# Why does the ringing of a dropped circuit board follow the velocity change rather than the peak acceleration?

I am modelling a large thin board whose first bending mode is at 100 Hz. Its supports receive a half-sine acceleration pulse of peak $A$ and duration $T$. Force is mass times acceleration, so I expected the bending, and with it the load on the solder joints, to be set by $A$. Yet when I integrate the equation of motion, doubling $A$ while halving $T$ hardly changes the amplitude of the first mode.

How do I derive the deflection that remains after the pulse, and what does it imply for the joints?

---

## Answer

A mode whose period is long compared with the pulse rings with amplitude $\Delta v/\omega$, multiplied by a factor for its shape. Here $\Delta v$ is the velocity change of the supports and $\omega$ is the angular frequency of the mode. Your two pulses have the same $\Delta v$. The derivation below gives the amplitude for any pulse length and then carries it over to the joints.

### 1. Premises

1. The board is a uniform, thin, linearly elastic plate with mass $\mu$ per unit area and flexural rigidity $D$. It bends in one direction, along $x$, with small slopes. There is no damping, and gravity is left out.
2. It is simply supported along the edges $x=0$ and $x=L$. The supports allow in-plane sliding, so no membrane tension develops.
3. Both supports have the same prescribed displacement $z(t)$ normal to the board. Before $t=0$ the board is flat and moves with them at constant velocity.
4. A small package sits at midspan. Its mass and stiffness are left out of the board's motion, and its own inertia is left out of the joint load. Its joints are linearly elastic and are loaded by the curvature of the board beneath it.

Displacements count as positive in the direction of the support acceleration $a=\ddot z$, which is

$$a(t)=A\sin\Omega t\quad(0\le t\le T),\qquad \Omega=\frac{\pi}{T},$$

and zero at all other times. The velocity change of the supports, including any rebound, is the area under the pulse:

$$\Delta v=\int_0^T a\,dt=\frac{2AT}{\pi}.\tag{1}$$

### 2. From the board to one oscillator per mode

Let $u(x,t)$ be the deflection relative to the supports, so that the total displacement is $z+u$. Inertia acts on the total displacement, while the bending force depends on $u$, because a rigid translation bends nothing. The thin-plate equation is therefore $\mu(\ddot z+\ddot u)+D\,\partial_x^4u=0$, or

$$\mu\,\ddot u+D\,\partial_x^4u=-\mu\,a(t),$$

with $u=\partial_x^2u=0$ at both supports.

The functions $\sin(n\pi x/L)$, $n=1,2,\dots$, meet these boundary conditions and form a complete orthogonal set on the span. Write $u=\sum_n q_n(t)\sin(n\pi x/L)$, multiply the equation by one of the sines and integrate from $0$ to $L$. Orthogonality leaves

$$\ddot q_n+\omega_n^2q_n=-\Gamma_n\,a(t),\qquad \omega_n=\left(\frac{n\pi}{L}\right)^2\sqrt{\frac{D}{\mu}}=n^2\omega_1,$$

where the participation factor is

$$\Gamma_n=\frac{2}{L}\int_0^L\sin\frac{n\pi x}{L}\,dx=\begin{cases}4/(n\pi), & n\text{ odd},\\ 0, & n\text{ even}.\end{cases}$$

The even modes are not driven and stay at rest. For each odd mode put $q_n=\Gamma_n y$ and drop the index on the frequency. This gives

$$\ddot y+\omega^2y=-a(t),\qquad y(0)=\dot y(0)=0,\tag{2}$$

which is also the equation for the relative displacement of a mass on a spring whose base is accelerated. Define the frequency ratio

$$r=\frac{\omega}{\Omega}=\frac{\omega T}{\pi},$$

which is the pulse duration divided by half the period of the mode.

### 3. Motion during the pulse

Take $r\ne1$ for now. A particular solution of (2) is $-A\sin\Omega t/(\omega^2-\Omega^2)$. It vanishes at $t=0$ but has a nonzero velocity there, which we cancel by adding a multiple of the free solution $\sin\omega t$:

$$y=-\frac{A}{\omega^2-\Omega^2}\left(\sin\Omega t-\frac{\Omega}{\omega}\sin\omega t\right).$$

With $\Omega=\omega/r$, the displacement and velocity for $0\le t\le T$ become

$$y=\frac{A}{\omega^2}\,\frac{r}{1-r^2}\,\bigl(r\sin\Omega t-\sin\omega t\bigr),\qquad \dot y=\frac{A}{\omega}\,\frac{r}{1-r^2}\,\bigl(\cos\Omega t-\cos\omega t\bigr).\tag{3}$$

At the end of the pulse $\Omega T=\pi$ and $\omega T=\pi r$. The identities $\sin\pi r=2\sin(\pi r/2)\cos(\pi r/2)$ and $1+\cos\pi r=2\cos^2(\pi r/2)$ then give

$$y(T)=-B\sin\frac{\pi r}{2},\qquad \frac{\dot y(T)}{\omega}=-B\cos\frac{\pi r}{2},\qquad B=\frac{A}{\omega^2}\,\frac{2r\cos(\pi r/2)}{1-r^2}.$$

### 4. Ringing after the pulse

The forcing is finite, so $y$ and $\dot y$ are continuous at $t=T$. From then on the motion is free:

$$y=y(T)\cos\omega(t-T)+\frac{\dot y(T)}{\omega}\sin\omega(t-T).$$

Insert the end values and use the addition theorem for the sine, together with $\pi r/2=\omega T/2$:

$$y=-B\sin\omega\!\left(t-\frac T2\right),\qquad t\ge T.\tag{4}$$

The ringing amplitude $Y=|B|$ is thus

$$\boxed{\,Y=\frac{A}{\omega^2}\,\frac{2r\,\lvert\cos(\pi r/2)\rvert}{\lvert1-r^2\rvert},\qquad r=\frac{\omega T}{\pi}\,}\tag{5}$$

The solution of (2) depends continuously on $\omega$, so the case $r=1$ follows as a limit. By l'Hôpital's rule $\cos(\pi r/2)/(1-r^2)\to\pi/4$, and $Y=\pi A/(2\omega^2)$. At $r=3,5,7,\dots$ the cosine vanishes while the denominator does not, and the mode is left at rest.

For $r<1$, $Y$ is also the largest value of $|y|$ in the whole event. During such a pulse $0<\omega t<\Omega t\le\pi$, and the cosine decreases over this interval, so (3) gives $\dot y<0$. Hence $|y|$ grows steadily up to $|y(T)|$, which by (4) cannot exceed $Y$.

### 5. Short and long pulses

By (1), $2rA/\omega^2=\Delta v/\omega$. Equation (5) can therefore be written as

$$Y=\frac{\Delta v}{\omega}\,\lvert G(r)\rvert,\qquad G(r)=\frac{\cos(\pi r/2)}{1-r^2}.\tag{6}$$

Multiplying the series $1-\pi^2r^2/8+\dots$ of the cosine by the series $1+r^2+\dots$ of $1/(1-r^2)$ gives

$$G(r)=1-\left(\frac{\pi^2}{8}-1\right)r^2+O(r^4).$$

For $r\ll1$, then,

$$Y\simeq\frac{2AT}{\pi\omega}=\frac{\Delta v}{\omega},\tag{7}$$

with a leading relative correction of −0.234 $r^2$. In this limit $A$ and $T$ enter through their product. The end values in section 3 show why: as $T\to0$ at fixed $\Delta v$, $y(T)\to0$ and $\dot y(T)\to-\Delta v$. The supports have changed their velocity before the oscillator has deflected, so it starts from zero displacement with relative speed $\Delta v$.

Your expectation belongs to the opposite limit. For $r\gg1$, the first of equations (3) becomes $y=-a(t)/\omega^2$ plus terms of order $A/(\omega^2r)$. The deflection then follows the acceleration, and its peak tends to $A/\omega^2$.

The short-pulse result extends to other pulse shapes. For any pulse confined to $0\le t\le T$, Duhamel's integral gives the solution of (2) after the pulse as $y=-\omega^{-1}\int_0^T a(s)\sin\omega(t-s)\,ds$. Its amplitude is

$$Y=\frac1\omega\left|\int_0^T a(s)\,e^{i\omega(s-T/2)}\,ds\right|.$$

Suppose $a\ge0$ throughout. The modulus of the integral is at most $\int a\,ds=\Delta v$, by the triangle inequality. It is at least as large as the real part, and for $r\le1$ the real part is at least $\Delta v\cos(\pi r/2)$, because $|\omega(s-T/2)|\le\pi r/2$. So

$$\frac{\Delta v}{\omega}\cos\frac{\pi r}{2}\le Y\le\frac{\Delta v}{\omega}.$$

Both bounds tend to (7) as $r\to0$. The upper one holds for every $r$, which proves $|G|\le1$.

### 6. What the joints receive

By premise 4, a given force component in a given joint is $F=C\kappa$, where $\kappa=-\partial_x^2u$ at $x=L/2$. The constant $C$ depends on the package and the joint and is independent of the pulse.

Mode $n$ has frequency $n^2\omega_1$ and hence frequency ratio $n^2r_1$, with $r_1=\omega_1T/\pi$. Its midspan deflection amplitude $U_n$ is $\Gamma_n$ times (6), and two derivatives with respect to $x$ multiply this by $(n\pi/L)^2$ to give its curvature amplitude $K_n$. For odd $n$,

$$U_n=\frac{4\,\Delta v}{\pi\omega_1}\,\frac{\lvert G(n^2r_1)\rvert}{n^3},\qquad K_n=\frac{4\pi\,\Delta v}{L^2\omega_1}\,\frac{\lvert G(n^2r_1)\rvert}{n}.\tag{8}$$

For $r_1\ll1$ the first mode therefore loads the joint with amplitude

$$F_1\simeq\lvert C\rvert\,\frac{4\pi\,\Delta v}{L^2\omega_1},$$

which is set by the velocity change.

A pulse that is short for the first mode need not be short for the higher ones, and their weight in the curvature is $1/n$, against $1/n^3$ in the deflection. To include them, take the root-mean-square curvature over one period $2\pi/\omega_1$ of the ringing. The modes oscillate at distinct multiples of $\omega_1$, so the cross terms average to zero and

$$\kappa_{\rm rms}^2=\frac12\sum_{n\text{ odd}}K_n^2.\tag{9}$$

Keeping the first term gives a lower bound. Using $|G|\le1$ and $\sum_{n\text{ odd}}n^{-2}=\pi^2/8$ gives an upper bound:

$$2\sqrt2\,\pi\,\lvert G(r_1)\rvert\,\frac{\Delta v}{L^2\omega_1}\le\kappa_{\rm rms}\le\pi^2\,\frac{\Delta v}{L^2\omega_1}.\tag{10}$$

As $r_1\to0$ the ratio of the upper to the lower bound tends to $\pi/(2\sqrt2)$, or 1.11. With all modes included, the velocity change thus fixes the root-mean-square joint load $|C|\kappa_{\rm rms}$ of the ringing to within that factor.

### 7. Numbers for your board

A first mode at 100 Hz has $\omega_1$ = 628 rad/s. For the model board assume a span $L$ of 150 mm and a thickness $h$ of 1.5 mm; the curvatures and strains below are those of this model.

Take as pulse I a peak of 4000 m/s² lasting 0.5 ms. Then $\Delta v$ = 1.27 m/s and $r_1$ = 0.100. Equation (5) gives $Y$ = 2.022 mm, and the short-pulse form (7) gives 2.026 mm, which is 0.23 % higher. The estimate from peak acceleration, $A/\omega_1^2$, is 10.1 mm, too large by a factor of 5.01.

With the participation factor $4/\pi$, the first-mode amplitude at midspan is 2.57 mm. The corresponding slope at the supports, $\pi U_1/L$, is 0.0539, and the bending strain at the board surface under the package, $hK_1/2$, is 0.0847 %.

Pulse II has twice the peak and half the duration of pulse I. Pulse III has the same peak as pulse I and twice the duration. The table follows from (1), (8) and (9), with the sum taken up to $n=41$.

| Quantity | Pulse I | Pulse II | Pulse III |
|---|---|---|---|
| $A$ (m/s²) | 4000 | 8000 | 4000 |
| $T$ (ms) | 0.5 | 0.25 | 1.0 |
| $\Delta v$ (m/s) | 1.27 | 1.27 | 2.55 |
| $r_1$ | 0.100 | 0.0500 | 0.200 |
| $G(r_1)$ | 0.9977 | 0.9994 | 0.9907 |
| $U_1$ (mm) | 2.57 | 2.58 | 5.11 |
| $K_1$ (1/m) | 1.13 | 1.13 | 2.24 |
| $K_3/K_1$ | 0.275 | 0.318 | 0.143 |
| $\kappa_{\rm rms}$ (1/m) | 0.828 | 0.847 | 1.60 |

Doubling the peak acceleration at fixed velocity change (I to II) raises the first-mode joint load by 0.18 % and the root-mean-square load by 2.2 %. Doubling the velocity change at fixed peak acceleration (I to III) multiplies them by 1.99 and 1.93, respectively.

A plateau in the ringing amplitude $Y$ at short durations takes in both pulse I and pulse II, which is why you saw so little change. The plot shows (6) for the first mode against $T$, with $\Delta v$ held at 1.27 m/s so that the peak is $A=\pi\Delta v/(2T)$. The estimate $A/\omega_1^2$ falls as $1/T$ throughout, whereas $Y$ stays close to $\Delta v/\omega_1$ until $T$ becomes comparable with half the period of the mode, 5 ms, where $r_1=1$.

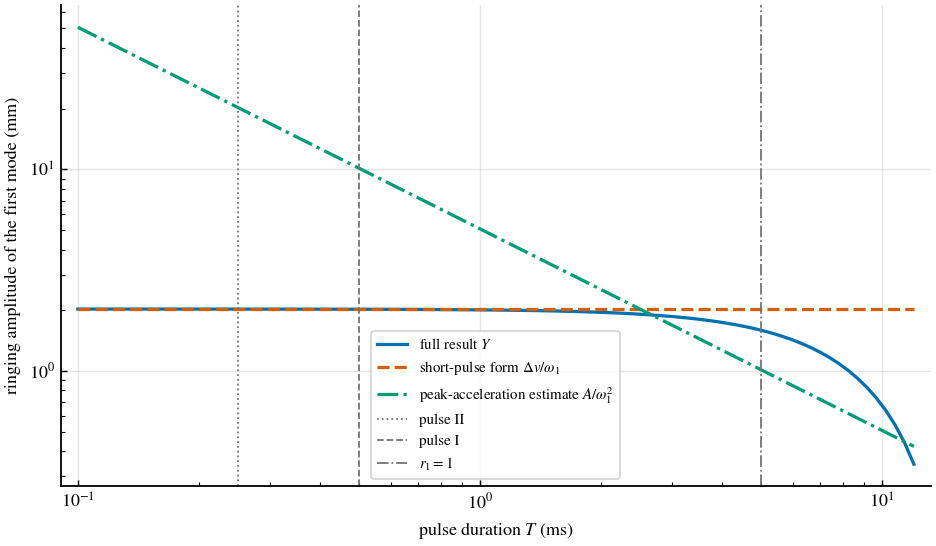

